# Reading a polarization from an energy curve

An energy curve is in meV and a polarization in µC/cm², yet one can give you the other. This example is a rigid-ion model of HfO₂ in which two oxygen distortion patterns, of amplitudes $Q_x$ and $A$, are held fixed. Together they push all the oxygens along $z$ with coupling strength $g$, while the stiffness $K_p$ resists.

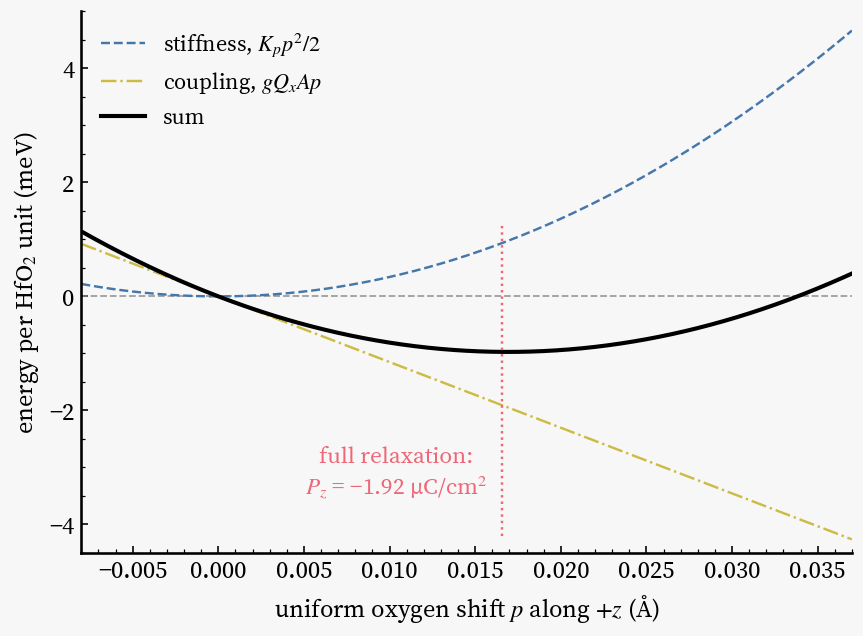

**1. Find the equilibrium shift.** The bottom of the black curve is too flat to locate well. Use its zeros instead. A parabola plus a straight line is still a parabola, so its minimum lies midway between them. One zero is at $p=0$; read the other on the right and halve it.

**2. Convert shift to polarization.** Each HfO₂ unit carries oxygen charge $-2.4e$ in a volume $a^3/4$, with $a=5.10$ Å. Thus

$$P_z=-\frac{4(2.4e)}{a^3}\,p,$$

or $-116$ µC/cm² per Å of shift. Your halved reading gives about $-2.0$ µC/cm². The minus sign arises because negative ions move up.

**3. Compare.** The red label comes from a fuller calculation: two more distortion amplitudes are held fixed, and all remaining ionic coordinates relax. The dotted line converts it back into a shift. Its small offset from your midpoint shows how little the two-term energy misses here. Both values omit electronic polarization, since the ions are rigid.